## Ionization and the tin–carbon dissociation energy

Let P denote benzyltrimethyltin, $(\mathrm{CH_3})_3\mathrm{Sn{-}CH_2C_6H_5}$. Breaking the bond between tin and the benzyl group gives two radicals: the tin fragment A, $(\mathrm{CH_3})_3\mathrm{Sn}^\bullet$, and the alkyl fragment B, $\mathrm{C_6H_5CH_2}^\bullet$. The aim is to express the energy needed to remove B from the ionized parent in terms of the neutral bond energy and two ionization energies, and to find when ionization lowers that energy.

### Premises and conventions

1. All species are isolated in the gas phase. Separated products do not interact.
2. $E(X)$ is the energy of species $X$ in its lowest rovibronic level for the stated connectivity. It includes the zero-point vibrational energy and excludes the motion of the center of mass.
3. The parent ion $\mathrm{P}^+$ has a well-defined lowest level in which the tin–benzyl bond is retained.
4. A free electron at rest, far from the ion, has zero energy.
5. Energies are per molecule. Multiplication by the Avogadro constant gives molar energies.

The neutral dissociation energy refers to homolytic cleavage, in which each fragment keeps one electron of the bond:

$$
\mathrm{P}\rightarrow \mathrm{A}+\mathrm{B},\qquad
D=E(\mathrm A)+E(\mathrm B)-E(\mathrm P). \tag{1}
$$

The adiabatic ionization energy of a species $X$ connects the lowest levels of $X$ and $X^+$:

$$
X\rightarrow X^+ + e^-,\qquad
I_X=E(X^+)-E(X). \tag{2}
$$

The dissociation energy of the parent ion into the tin cation and the benzyl radical is

$$
\mathrm{P}^+\rightarrow \mathrm{A}^+ +\mathrm{B},\qquad
D^+_{\mathrm A}=E(\mathrm A^+)+E(\mathrm B)-E(\mathrm P^+). \tag{3}
$$

The subscript names the fragment that carries the charge.

### The thermochemical cycle

Two routes lead from P to the same final state, $\mathrm A^+ +\mathrm B+e^-$.

- **Dissociation first.** The bond is broken at a cost $D$, and A is then ionized at a cost $I_{\mathrm A}$. The total is $D+I_{\mathrm A}$.
- **Ionization first.** The parent is ionized at a cost $I_{\mathrm P}$, and the ion then dissociates at a cost $D^+_{\mathrm A}$. The total is $I_{\mathrm P}+D^+_{\mathrm A}$.

Energy is a function of state, so the totals are equal:

$$
D+I_{\mathrm A}=I_{\mathrm P}+D^+_{\mathrm A}.
$$

Solving for the ionic dissociation energy gives

$$
\boxed{D^+_{\mathrm A}=D+I_{\mathrm A}-I_{\mathrm P}}. \tag{4}
$$

Direct substitution of (1) and (2) confirms every sign:

$$
\begin{aligned}
D+I_{\mathrm A}-I_{\mathrm P}
={}&[E(\mathrm A)+E(\mathrm B)-E(\mathrm P)]
+[E(\mathrm A^+)-E(\mathrm A)]\\
&-[E(\mathrm P^+)-E(\mathrm P)]\\
={}&E(\mathrm A^+)+E(\mathrm B)-E(\mathrm P^+).
\end{aligned}
$$

The energies of neutral A and neutral P cancel, and the remainder is the definition (3).

### The criterion for weakening

Define the weakening as the decrease in dissociation energy on ionization. From (4),

$$
W_{\mathrm A}=D-D^+_{\mathrm A}=I_{\mathrm P}-I_{\mathrm A}. \tag{5}
$$

Therefore

$$
D^+_{\mathrm A}<D
\quad\Longleftrightarrow\quad
I_{\mathrm A}<I_{\mathrm P}. \tag{6}
$$

Ionization weakens the bond toward this channel precisely when the tin radical has a smaller ionization energy than the parent. The neutral bond energy has dropped out of the criterion. It still determines the energy that remains to be supplied: $D^+_{\mathrm A}$ is positive if $W_{\mathrm A}<D$, zero if $W_{\mathrm A}=D$, and negative if $W_{\mathrm A}>D$. In the last case the separated products lie below the lowest level of the bonded ion.

### The competing charge assignment

The same bond can break with the charge on benzyl:

$$
\mathrm P^+\rightarrow \mathrm A+\mathrm B^+,
\qquad
D^+_{\mathrm B}=E(\mathrm A)+E(\mathrm B^+)-E(\mathrm P^+).
$$

Repeating the cycle with B ionized in place of A gives

$$
D^+_{\mathrm B}=D+I_{\mathrm B}-I_{\mathrm P}. \tag{7}
$$

Subtracting (4) from (7) gives

$$
D^+_{\mathrm B}-D^+_{\mathrm A}=I_{\mathrm B}-I_{\mathrm A}. \tag{8}
$$

The lower threshold therefore leaves the charge on the fragment with the smaller ionization energy. For these two channels together,

$$
D^+_{\min}=D+\min(I_{\mathrm A},I_{\mathrm B})-I_{\mathrm P}. \tag{9}
$$

Loss of a neutral benzyl radical is the lower of the two channels if $I_{\mathrm A}<I_{\mathrm B}$.

### What the threshold means for an ionized precursor

Let $\mathrm P^+$ have internal energy $E^*$ above its lowest level, in the center-of-mass frame. After dissociation into $\mathrm A^+$ and B, the fragments have internal excitation $E_{\mathrm{int}}\geq0$ and relative kinetic energy $K\geq0$. Energy conservation gives

$$
E(\mathrm P^+)+E^*
=E(\mathrm A^+)+E(\mathrm B)+E_{\mathrm{int}}+K,
$$

and hence

$$
E^*=D^+_{\mathrm A}+E_{\mathrm{int}}+K\geq D^+_{\mathrm A}. \tag{10}
$$

Thus $E^*\geq D^+_{\mathrm A}$ is a necessary condition for this channel. It fixes no rate, because (10) contains the endpoints of the reaction and no information about the path between them.

Now let a photon of energy $h\nu$ ionize P from its lowest level, with the photon momentum and the recoil from the emitted electron omitted. If the electron leaves with kinetic energy $K_e\geq0$, then

$$
E^*=h\nu-I_{\mathrm P}-K_e.
$$

Combining this with (10) and (4) yields

$$
h\nu\geq I_{\mathrm P}+D^+_{\mathrm A}=D+I_{\mathrm A}. \tag{11}
$$

The parent ionization energy cancels from the total photon threshold. It sets how that total is divided between removing the electron and breaking the bond.

### Adiabatic and vertical ionization energies

Equation (4) was derived with adiabatic ionization energies. To see what a vertical value would do, consider clamped nuclei and leave out zero-point energies. Let $V_X(q)$ and $V_{X^+}(q)$ be the potential energies of the neutral species and its ion, with minima at $q_X$ and $q_{X^+}$. The corresponding adiabatic and vertical energies are

$$
I_X^{e}=V_{X^+}(q_{X^+})-V_X(q_X),\qquad
I_X^{v}=V_{X^+}(q_X)-V_X(q_X).
$$

Their difference is the relaxation energy of the ion:

$$
\lambda_X=I_X^{v}-I_X^{e}
=V_{X^+}(q_X)-V_{X^+}(q_{X^+}). \tag{12}
$$

It is nonnegative when $q_{X^+}$ is the lowest point of a region of the ionic surface that contains $q_X$. Let $D^e$ and $D_{\mathrm A}^{+,e}$ be the dissociation energies between potential minima. The cycle applied to those minima gives $D_{\mathrm A}^{+,e}=D^e+I_{\mathrm A}^{e}-I_{\mathrm P}^{e}$. Replacing both adiabatic energies by vertical ones gives instead

$$
D^e+I_{\mathrm A}^{v}-I_{\mathrm P}^{v}
=D_{\mathrm A}^{+,e}+\lambda_{\mathrm A}-\lambda_{\mathrm P}. \tag{13}
$$

The replacement leaves the result unchanged if and only if the two relaxation energies are equal.

### Enthalpies at finite temperature

At temperature $T$, write the enthalpy per molecule as $H_T(X)=E(X)+\theta_X(T)$. For the electron, $H_T(e^-)=\theta_e(T)$. The ionization enthalpy is then

$$
I_{X,T}=H_T(X^+)+\theta_e-H_T(X).
$$

Let $D_T$ and $D^+_{\mathrm A,T}$ be the reaction enthalpies for the dissociations in (1) and (3). The cycle gives

$$
D^+_{\mathrm A,T}=D_T+I_{\mathrm A,T}-I_{\mathrm P,T}. \tag{14}
$$

The term $\theta_e$ enters once with each sign and cancels. Both ionization enthalpies must therefore use the same electron convention.

For a classical ideal electron gas, the mean kinetic energy follows from the Maxwell–Boltzmann distribution. With $x$ equal to the kinetic energy divided by $k_{\mathrm B}T$,

$$
\langle x\rangle=
\frac{\int_0^\infty x^{3/2}e^{-x}\,dx}
{\int_0^\infty x^{1/2}e^{-x}\,dx}
=\frac32.
$$

The pressure–volume term adds $k_{\mathrm B}T$, so $\theta_e=\frac52k_{\mathrm B}T$. At 298.15 K this is 0.0642 eV. Including it in $I_{\mathrm A,T}$ while setting it to zero in $I_{\mathrm P,T}$ would raise the calculated ionic dissociation enthalpy by that amount.

### A two-orbital model of the criterion

A solvable model shows that condition (6) can be met or violated. Represent the bond by one orbital on each fragment, with clamped nuclei and constant nuclear energy. Each orbital has energy $-I$, so each isolated one-electron fragment has ionization energy $I$. In the bonded system, $-t$ couples the orbitals, with $t>0$, and two electrons in the same orbital repel with energy $U\geq0$.

The parent ion has one electron. Its Hamiltonian is

$$
H_+=\begin{pmatrix}-I&-t\\-t&-I\end{pmatrix},
$$

with lowest eigenvalue $-I-t$. The separated ion and radical have energy $-I$, so

$$
D^+=t. \tag{15}
$$

The neutral parent has two electrons of opposite spin. Let $|ij\rangle$ denote spin up on fragment $i$ and spin down on fragment $j$. The two symmetric states

$$
|c\rangle=\frac{|\mathrm{AB}\rangle+|\mathrm{BA}\rangle}{\sqrt2},
\qquad
|g\rangle=\frac{|\mathrm{AA}\rangle+|\mathrm{BB}\rangle}{\sqrt2}
$$

have diagonal energies $-2I$ and $-2I+U$. Four matrix elements of $-t$, each weighted by $\frac12$, couple them with total strength $-2t$. Measured from $-2I$, their energies $\varepsilon$ obey

$$
\varepsilon(\varepsilon-U)=4t^2.
$$

The lower root is negative. The two antisymmetric combinations are uncoupled and have energies $0$ and $U$ on this scale, so the lower symmetric root is the ground state. Separated neutral fragments have energy $-2I$, and therefore

$$
D=\frac{\sqrt{U^2+16t^2}-U}{2}. \tag{16}
$$

The parent ionization energy is the difference between the two ground-state energies:

$$
I_{\mathrm P}=(-I-t)-(-2I-D)=I+D-t.
$$

Inserting this in the cycle gives $D+I-I_{\mathrm P}=t$, in agreement with the separately obtained value (15).

Weakening requires $D>t$, which by (16) means

$$
\sqrt{U^2+16t^2}>U+2t.
$$

Both sides are positive, so squaring preserves the inequality:

$$
U^2+16t^2>U^2+4Ut+4t^2
\quad\Longleftrightarrow\quad
U<3t. \tag{17}
$$

For an assumed ratio $U/t$ of 2, the neutral dissociation energy is 1.24 $t$, which exceeds the ionic value $t$: ionization weakens the bond. For an assumed ratio of 5, it is 0.702 $t$, which is below $t$: ionization strengthens the bond. The sign of the effect thus depends on the parent and fragment ionization energies, as (6) states.

$U/t$ is varied in the plot, which shows the neutral and ionic dissociation energies in units of $t$ for two fragments of equal ionization energy. The neutral value falls as the repulsion grows, while the ionic value stays constant. The two meet at $U/t=$ 3: ionization weakens the bond to the left of this point and strengthens it to the right.

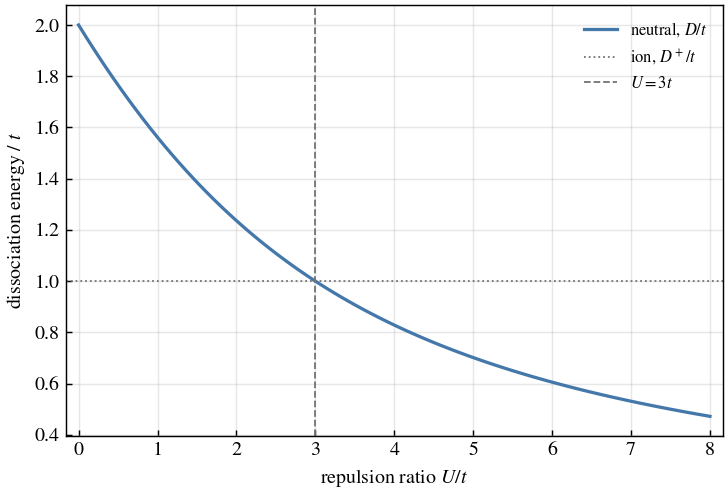

### Numerical illustration: loss of benzyl

Consider a model precursor with the connectivity of benzyltrimethyltin. Its energies are assumed parameters, understood as adiabatic values between lowest levels:

| Quantity | Assumed value / eV |
|---|---:|
| Neutral tin–benzyl dissociation energy, $D$ | 2.4 |
| Parent ionization energy, $I_{\mathrm P}$ | 8.2 |
| Trimethyltin radical ionization energy, $I_{\mathrm A}$ | 6.8 |
| Benzyl radical ionization energy, $I_{\mathrm B}$ | 7.2 |

Equation (4) gives the threshold for loss of neutral benzyl:

$$
D^+_{\mathrm A}
=(2.4+6.8-8.2)\ \mathrm{eV}
=1\ \mathrm{eV}.
$$

This corresponds to 96.5 kJ/mol, compared with 232 kJ/mol for the neutral model precursor. The weakening is

$$
W_{\mathrm A}=I_{\mathrm P}-I_{\mathrm A}=1.40\ \mathrm{eV}.
$$

If the charge is left on benzyl, (7) gives a threshold of 1.40 eV. The channel that produces the trimethyltin cation and neutral benzyl is therefore the lower of the two. By (11), its total photon threshold from the neutral parent is 9.20 eV.

Suppose that each assumed energy may be wrong by at most an assumed 0.1 eV. Three energies enter $D^+_{\mathrm A}$, so its largest possible error is 0.300 eV. Two enter $W_{\mathrm A}$, so its largest possible error is 0.200 eV. The weakening then lies between 1.20 and 1.60 eV. Its sign is positive throughout this interval: in the model, ionization weakens the tin–benzyl bond.